**Diffraction strain law for a (111) fibre-textured cubic film**

Conventions. Tensile stress and strain are positive. Strains are small and the crystal is linearly elastic. The components ε_ij are those of the strain tensor, and S44 is defined with the engineering shear strain, so 2ε₁₂ = S44 σ₁₂ in the cubic axes. The film normal is the unit vector n. The tilt ψ is the angle between n and the unit normal m of the diffracting planes. The film carries an equal biaxial stress s: every in-plane direction has normal stress s, and no traction acts on planes parallel to the surface. I is the unit tensor, and nnᵀ is the tensor with components n_i n_j. In a (111) fibre texture each grain has a ⟨111⟩ direction along n, and the rotation of the grain about n is arbitrary.

**Problem 1. Hooke's law in a form that isolates the anisotropy**

Write the strain of a cubic crystal, in its cube axes, as an isotropic part plus one anisotropic term. Express the compliances through the stiffnesses C11, C12 and C44.

*Solution.* In the cube axes Hooke's law reads

ε₁₁ = S11 σ₁₁ + S12 (σ₂₂ + σ₃₃),  ε₁₂ = (S44/2) σ₁₂,

and the other components follow by cyclic exchange of the indices. Let tr σ = σ₁₁ + σ₂₂ + σ₃₃. Then

ε₁₁ = S12 tr σ + (S11 − S12) σ₁₁.

Split S11 − S12 into S44/2 and a remainder J:

J = S11 − S12 − S44/2.

The diagonal and off-diagonal components now share one formula:

ε = S12 (tr σ) I + (S44/2) σ + J D(σ),  (1)

where D(σ) is the diagonal matrix with entries σ₁₁, σ₂₂, σ₃₃ in the cube axes. The first two terms have the form of an isotropic law. The third refers to the cube axes and carries the anisotropy.

Three simple loads give the compliances. Under the hydrostatic stress σ = pI each normal strain is (S11 + 2S12)p, while the stiffness law gives p = (C11 + 2C12)ε₁₁. Under the stress diag(p, −p, 0) the strain is (S11 − S12) diag(p, −p, 0), while the stiffness law gives p = (C11 − C12)ε₁₁. A shear σ₁₂ relates C44 and S44 directly. Hence

S11 + 2S12 = 1/(C11 + 2C12),  S11 − S12 = 1/(C11 − C12),  S44 = 1/C44.  (2)

**Problem 2. Stress and strain in one grain**

Find the stress tensor of a grain whose [111] direction is the film normal, and then its strain tensor.

*Solution.* The tensor

σ = s(I − nnᵀ)

meets both conditions on the film stress. It gives σn = 0, and for every unit vector t in the film plane it gives σt = st. In the cube axes n = (1, 1, 1)/√3, so each component of nnᵀ equals 1/3. Therefore

σ₁₁ = σ₂₂ = σ₃₃ = 2s/3,  σ₁₂ = σ₂₃ = σ₃₁ = −s/3.

The three diagonal components are equal because n makes the same angle with each cube axis. It follows that

D(σ) = (2s/3) I.

The anisotropic term in (1) has become a multiple of the unit tensor. With tr σ = 2s the strain is

ε = s [ (2S12 + 2J/3) I + (S44/2)(I − nnᵀ) ].  (3)

The strain tensor singles out no direction except n. Its component along n is

e⊥ = s(2S12 + 2J/3),

its component along every in-plane direction is

e∥ = s(2S12 + 2J/3 + S44/2),

and there is no shear strain between n and the film plane.

**Problem 3. The strain seen by diffraction**

Show that the relative change of a plane spacing is m·εm to first order, and derive its dependence on ψ.

*Solution.* Lattice planes of spacing d and normal m have the reciprocal vector g = m/d, in the convention without a factor 2π. A homogeneous deformation r → (I + ε)r changes g to (I + ε)⁻¹g, because the phase g·r of each lattice point is preserved and ε is symmetric. To first order in ε,

|g′| = |g| (1 − m·εm).

The spacing is the reciprocal of this length, so

(d′ − d)/d = m·εm = e(ψ).

A rigid rotation of the lattice leaves the length of g unchanged and adds nothing.

Insert (3) and use m·m = 1 and m·n = cos ψ. Then m·(I − nnᵀ)m = 1 − cos²ψ = sin²ψ, and

e(ψ) = s [ 2S12 + (2/3)J + (1/2)S44 sin²ψ ].  (4)

This is the diffraction strain law of the (111) texture. The strain is a straight line in sin²ψ. Its slope is sS44/2, so at given stress it contains S44 alone. The intercept contains all three compliances:

2S12 + (2/3)J = (2S11 + 4S12 − S44)/3.

With (2), and with the abbreviation H = C11 + 2C12, the law becomes

e(ψ) = s [ 2/(3H) + (3 sin²ψ − 2)/(6C44) ].  (5)

H is three times the bulk modulus. The difference C11 − C12 has dropped out of the whole line, intercept included. At sin²ψ = 2/3 the second term vanishes, and the lattice strain is one third of the volume strain tr ε = 2s/H.

**Problem 4. From one grain to the film**

The grains are rotated about n by different angles and are bonded to each other. Show that (4) holds for the whole film, with no choice of an averaging scheme.

*Solution.* Let R be a rotation about n. It leaves n in place, so R(I − nnᵀ)Rᵀ = I − nnᵀ. A grain rotated by R and loaded by the same film stress therefore sees, in its own cube axes, the stress of Problem 2. It responds with the strain (3). Carried back to the film frame this strain is RεRᵀ, which equals ε because (3) is built from I and nnᵀ.

One stress tensor and one strain tensor thus fit every grain. Put x and y in the film plane and z along n, with z = 0 at the substrate. The displacement

u = (e∥ x, e∥ y, e⊥ z)

is continuous across all grain boundaries. The uniform stress has zero divergence, and it transmits equal and opposite tractions across each boundary. The fields also meet these boundary data: no traction on the top face, the displacement (e∥ x, e∥ y, 0) on the bottom face, and a normal traction s on the edges. For a positive definite elastic energy, Kirchhoff's uniqueness theorem makes them the solution for those data.

Stress and strain are both the same in all grains. An average at constant stress and an average at constant strain consequently give the same line (4), whatever the distribution of rotation angles.

**Problem 5. The strain-free tilt and the biaxial modulus**

Find the tilt at which the lattice spacing equals its unstressed value, and the ratio M = s/e∥.

*Solution.* Set (5) to zero and write x₀ for sin²ψ₀:

x₀ = (2/3)(1 − 2C44/H).  (6)

A real strain-free tilt requires H ≥ 2C44. Since C44 and H are positive in a stable cubic crystal, x₀ is smaller than 2/3. The stress s does not appear in (6), so the lines for all values of s cross at this tilt. The law can be written around the crossing point:

e(ψ) = (s/2C44)(sin²ψ − x₀).  (7)

The in-plane strain is the value at ψ = π/2:

e∥ = s [ 2/(3H) + 1/(6C44) ] = s (H + 4C44)/(6HC44).

The biaxial modulus of the (111) film is therefore

M = 6HC44/(H + 4C44).  (8)

**Problem 6. What a different texture does to the slope**

Repeat the derivation for a cubic film with a cube axis along n. By what factor is the stress misjudged if the slope of a (111) film is evaluated with the (001) law?

*Solution.* With n along the third cube axis the stress is diag(s, s, 0). Hooke's law gives

ε₁₁ = ε₂₂ = s(S11 + S12),  ε₃₃ = 2sS12,

without shear strains. This tensor too is unchanged by rotations about n, so the argument of Problem 4 applies again. Projection on m gives

e₀₀₁(ψ) = s [ 2S12 + (S11 − S12) sin²ψ ].

The slope per unit stress is S11 − S12 = 1/(C11 − C12), in place of S44/2 = 1/(2C44) for the (111) texture. Let b be the slope of strain against sin²ψ measured on a (111) film. The correct stress is 2C44 b, while the (001) law returns (C11 − C12)b. The correct value is the misjudged one multiplied by the factor

2C44/(C11 − C12).  (9)

By (2), this factor equals 1 when J = 0, and the two textures then have the same slope.

**Problem 7. Stress from lattice parameters when the unstressed value is unknown**

A reflection hkl of a sharp (111) texture appears at fixed tilts. Find them for (111), (220), (200) and (11−1), where −1 is a negative index. Then show how the stress and the unstressed lattice parameter a₀ follow together from the measured spacings.

*Solution.* In a cubic crystal the plane normal is along (h, k, l). The scalar product with (1, 1, 1)/√3 gives

sin²ψ = 1 − (h + k + l)²/[3(h² + k² + l²)].

The four reflections lie at

(111): sin²ψ = 0, ψ = 0
(220): sin²ψ = 1/3, ψ = 35.3°
(200): sin²ψ = 2/3, ψ = 54.7°
(11−1): sin²ψ = 8/9, ψ = 70.5°

Convert each spacing to an apparent lattice parameter a = d√(h² + k² + l²). Its relative change is the lattice strain, so (7) gives

a(ψ) = a₀ [ 1 + (s/2C44)(sin²ψ − x₀) ].

This is a line a = A + B sin²ψ. At sin²ψ = x₀ the bracket is 1, and hence

a₀ = A + B x₀,  s = 2C44 B/a₀.  (10)

The line supplies two numbers, A and B, and these fix the two unknowns. No unstressed reference sample enters.

If the intercept A is used in place of a₀ in the second formula, the stress is multiplied by a₀/A. Its relative change is Bx₀/A. The constants C11 and C12 enter the stress through this small correction alone if Bx₀/A is small, a condition that the data can test.

For readings a_i at abscissas x_i = sin²ψ_i with equal weights, the least-squares line has

B = Σ(x_i − x̄)(a_i − ā)/Σ(x_i − x̄)²,  A = ā − B x̄,  (11)

where bars denote means over the readings.

**Problem 8. A (111) nickel film on silicon**

A (111) fibre-textured Ni film on a Si substrate is measured at 293 K. The made-up readings of the apparent lattice parameter, rounded to 0.0001 Å, are

(111): 3.5213 Å
(220): 3.5238 Å
(200): 3.5261 Å
(11−1): 3.5277 Å

The film was deposited at 373 K. Find the film stress and the unstressed lattice parameter. Then divide the stress into the part caused by cooling on silicon and the part present at the deposition temperature.

Use the compiled room-temperature stiffnesses of Ni from Blaschke, C11 = 248.1 GPa, C12 = 154.9 GPa and C44 = 124.2 GPa. The compiled linear expansions at 293 K from Kaye and Laby Online (NPL) are 13.4 ppm/K for Ni and 2.6 ppm/K for Si. The model takes the bulk stiffnesses for the film and holds stiffnesses and expansions constant between the two temperatures. The film stays elastic and bonded during cooling, and the substrate takes its free thermal contraction without bending.

*Solution.*

*The elastic line.* Equations (2) give

S11 = 0.00775 GPa⁻¹
S12 = −0.00298 GPa⁻¹
S44 = 0.00805 GPa⁻¹
J = 0.00670 GPa⁻¹

The strain per unit stress in (4) has the intercept −0.00149 GPa⁻¹ and the slope 0.00403 GPa⁻¹. The intercept is negative: under tension the planes parallel to the surface move closer together. From (6), x₀ = 0.370, which corresponds to a strain-free tilt of 37.5°. The biaxial modulus (8) is M = 394 GPa.

*The fit.* Equations (11) give A = 3.52134 Å and B = 0.00717 Å. Each reading lies within 0.0001 Å of the fitted line, so the data agree with the linear law to within the rounding step.

*Stress and unstressed lattice parameter.* Equations (10) give

a₀ = 3.5240 Å,  s = 505 MPa.

The positive slope means tension. The correction Bx₀/A is 0.075 percent, so the value of the stress rests on C44 and the measured slope, with a minor contribution from C11 and C12.

Finding a₀ from the fitted line at sin²ψ = x₀, the first step in (10), is shown in the plot of the apparent lattice parameter against sin²ψ, with x₀ fixed by the Ni stiffnesses. The line rises along the four readings and reaches a₀ = 3.5240 Å at x₀ = 0.370, between the (220) and (200) readings.

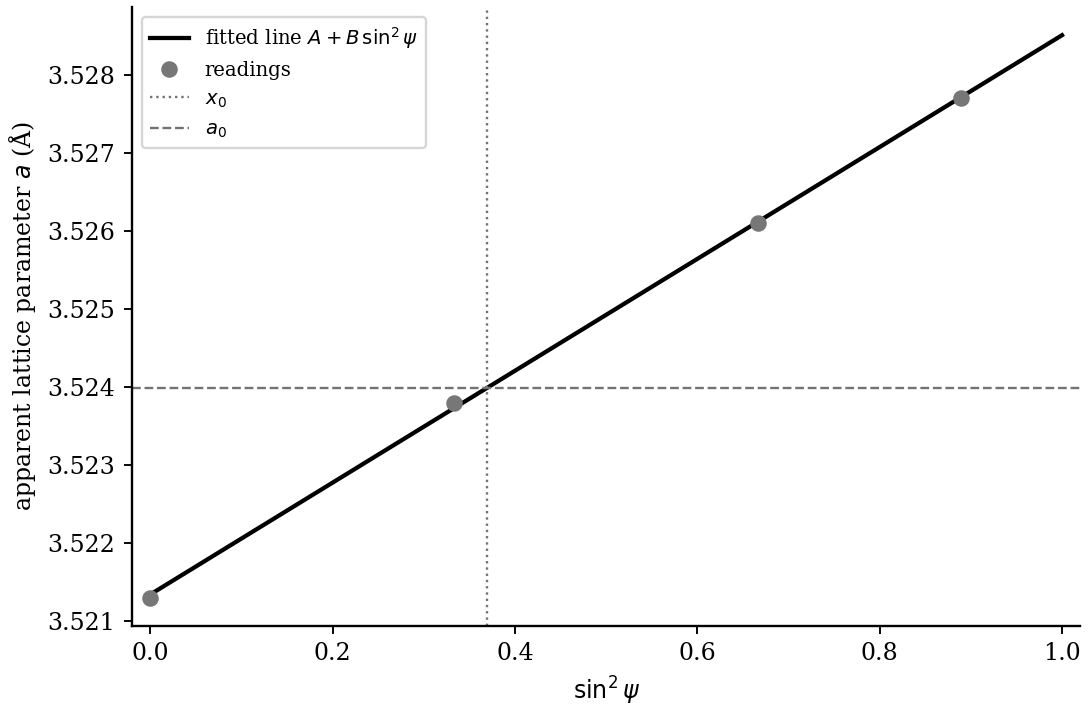

The (001) law applied to the same slope would return 190 MPa. The correct stress is larger by the factor (9), which is 2.67 for these stiffnesses.

*The part due to cooling.* Let Δα be the expansion of Ni minus that of Si, and let ΔT be the deposition temperature minus the measurement temperature. A free film would contract by ΔαΔT more than the substrate. The bond prevents this and adds the elastic in-plane strain

ΔαΔT = 8.64 × 10⁻⁴.

By (8) the corresponding stress is

s_th = MΔαΔT = 341 MPa.

It is tensile and makes up more than half of the measured stress. In a linear film the stresses add, so the part present at the deposition temperature is

s − s_th = 165 MPa,

which is also tensile.

*Result.* For the stated readings and model, the (111) Ni film carries a tensile stress of 505 MPa, of which 341 MPa comes from cooling on silicon. The stress follows from the slope of the line

e(ψ) = s [ 2S12 + (2/3)J + (1/2)S44 sin²ψ ],

and the crossing point at sin²ψ = x₀ supplies the unstressed lattice parameter.